## Does the oxidant's own charge spoil the uniform field?

**Student:** The growth constants for a charged oxidant rest on a uniform field in the oxide. But by Gauss's law the oxidant's own charge makes the field nonuniform. Isn't that inconsistent?

**Lecturer:** The constants are the zeroth order in that charge, so let us find the first order. The oxide runs from the outer surface, $x=0$, to the silicon, $x=X$. A dilute oxidant of charge $ze$ and constant diffusivity $D$ has a fixed concentration $C_*$ at $x=0$. It reacts at the interface with flux $J=kC(X)$, where $k$ is independent of the field. Transport is steady at each thickness, and $N\,dX/dt=J$, with $N$ oxidant particles consumed per unit volume of oxide.

Corona charge on the surface holds the drop across the oxide at $V$, in the direction that aids the oxidant. For the electrostatic potential $\phi$, define $u=ze[\phi(x)-\phi(0)]/k_BT$. Then $u(0)=0$ and $u(X)=-v$, with $v=|zeV|/k_BT$. With the Einstein relation the flux is

$$J=-D\left(\frac{dC}{dx}+C\frac{du}{dx}\right)=-De^{-u}\frac{d}{dx}\left(Ce^{u}\right).$$

Multiply by $e^u$, integrate across the oxide with $s=x/X$, and insert $C(X)=J/k$:

$$J=\frac{C_*}{\dfrac{e^{-v}}{k}+\dfrac{X}{D}\displaystyle\int_0^1e^{u}\,ds}.\tag{1}$$

**Student:** You haven't used the uniform field yet.

**Lecturer:** It enters now, in the integral. Setting $u=-vs$ makes the integral $1/g$, where $g=v/(1-e^{-v})$. Equation (1) then gives $dX/dt=B/(A+2X)$, with

$$B=\frac{2DC_*}{N}\,g,\qquad \frac BA=\frac{kC_*}{N}\,e^{v}.$$

The voltage multiplies $B$ by $g$ and $B/A$ by $e^v$. The reaction term in (1) depends on the end values of $u$ and not on its shape, so $B/A$ survives when we drop the assumption.

**Student:** Why shouldn't $B$ survive too? At fixed voltage, whatever the field loses on one side it gains on the other.

**Lecturer:** That balance fixes the integral of the field, but (1) needs the integral of $e^u$. Take the oxidant to be the sole charge inside an oxide of uniform permittivity $\varepsilon$. With $c=C/C_*$, Poisson's equation reads

$$\frac{d^2u}{ds^2}=-\lambda c,\qquad \lambda=\frac{X^2}{L^2},\qquad L^2=\frac{\varepsilon k_BT}{z^2e^2C_*}.$$

Since $c$ is positive, $u$ is concave and lies above its chord $-vs$, for either sign of $z$. The integral increases, and growth slows.

**Student:** That gives a sign. I want a size.

**Lecturer:** Write $u=-vs+\lambda w$, with $w(0)=w(1)=0$, and suppose $\lambda w\ll1$ throughout the oxide. To first order, the source in Poisson's equation is the uniform-field profile. Integrating the flux equation up to $s$ gives

$$c_0=j+(1-j)e^{vs},\qquad j=\frac{\theta}{1-e^{-v}},\qquad \theta=\frac{2X}{A+2X}.$$

Here $\theta$ is the transport term's share of the denominator in (1). Integrating $w''=-c_0$ twice,

$$w=j\,\frac{s(1-s)}{2}+(1-j)\,\frac{s(e^v-1)-e^{vs}+1}{v^2}.$$

Expanding $e^{\lambda w}$ turns the integral in (1) into $(1+\lambda\langle w\rangle)/g$, where $\langle f\rangle=g\int_0^1e^{-vs}f\,ds$. The averages we need are

$$\langle s\rangle=\frac1v-\frac1{e^v-1},\qquad \langle s^2\rangle=\frac2{v^2}-\frac{1+2/v}{e^v-1},\qquad \langle e^{vs}\rangle=g.$$

They give $\langle w\rangle=jP+(1-j)Q$, with

$$P=\frac{(v/2)\coth(v/2)-1}{v^2},\qquad Q=\frac1{v^2}\left(\frac{e^v-1}{v}-g\right).$$

To first order, the growth law and the fractional change of rate are

$$\frac{dX}{dt}=\frac{B}{A+2X\,(1+\lambda\langle w\rangle)},\qquad \frac{\delta J}{J}=-\theta\lambda\langle w\rangle.\tag{2}$$

**Student:** Then replace $B$ by $B(1-\lambda\langle w\rangle)$ and keep the linear-parabolic law.

**Lecturer:** That replacement is not a constant. The product $\lambda\langle w\rangle$ vanishes as $X\to0$ and is positive at finite thickness, so the form of the law changes.

**Student:** By how much, for silicon at 800 °C with a drop of 0.5 V?

**Lecturer:** For an assumed $|z|$ = 1, we have $v$ = 5.41, so $B$ is multiplied by 5.43 and $B/A$ by 223. Also $P$ = 0.0591 and $Q$ = 1.22.

For the rest, take a model oxide with assumed values $\varepsilon/\varepsilon_0$ = 4, $C_*$ = 10¹⁶ cm$^{-3}$ and $D/k$ = 100 nm. Then $L$ = 45.2 nm and $A=2(D/k)ge^{-v}$ = 4.87 nm. The table gives this model's first-order losses, together with the largest value of the expansion parameter $\lambda w$ in the film.

| $X$ (nm) | $\theta$ | Largest $\lambda w$ | Loss in $B$, $\lambda\langle w\rangle$ (%) | Loss in rate (%) |
|---|---|---|---|---|
| 3 | 0.552 | 0.0078 | 0.25 | 0.14 |
| 10 | 0.804 | 0.040 | 1.4 | 1.1 |
| 30 | 0.925 | 0.17 | 6.2 | 5.8 |

**Student:** I would have put $C=C_*$ everywhere, which gives $\langle w\rangle=P$. At 10 nm your $\langle w\rangle$ is 0.282, or 4.8 times mine. Where is the extra charge?

**Lecturer:** It is piled up against the interface. There $c_0(1)=(1-\theta)e^v$, which is 43.7 at that thickness. The exponential part of the profile contributes $(1-j)Q$, which is 83% of $\langle w\rangle$.

Your estimate $\lambda P$ lies below the loss in $B$ at every thickness plotted, by the largest factor in the thinnest films, while the loss in rate closes on the loss in $B$ as $\theta$ approaches 1. The curves are the first-order losses against $X$ for our model oxide at 800 °C and 0.5 V, with $|z|$ = 1, $C_*$ = 10¹⁶ cm$^{-3}$ and $D/k$ = 100 nm.

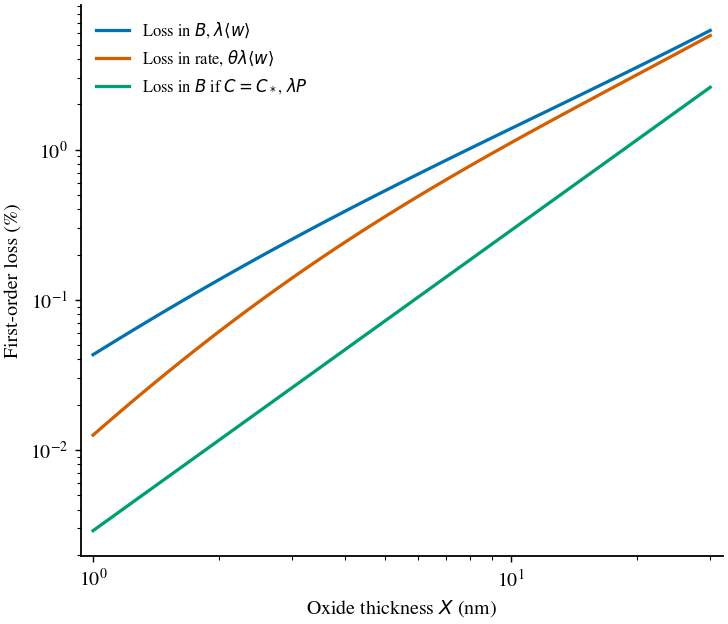

**Student:** Your percentages still hang on an assumed $C_*$.

**Lecturer:** They are proportional to it, because $\lambda$ is, while $\theta$ and $w$ do not contain $C_*$. At 10 nm, equation (2) therefore keeps the model's rate within 1% of the uniform-field rate for $C_*$ up to 9.0 × 10¹⁵ cm$^{-3}$.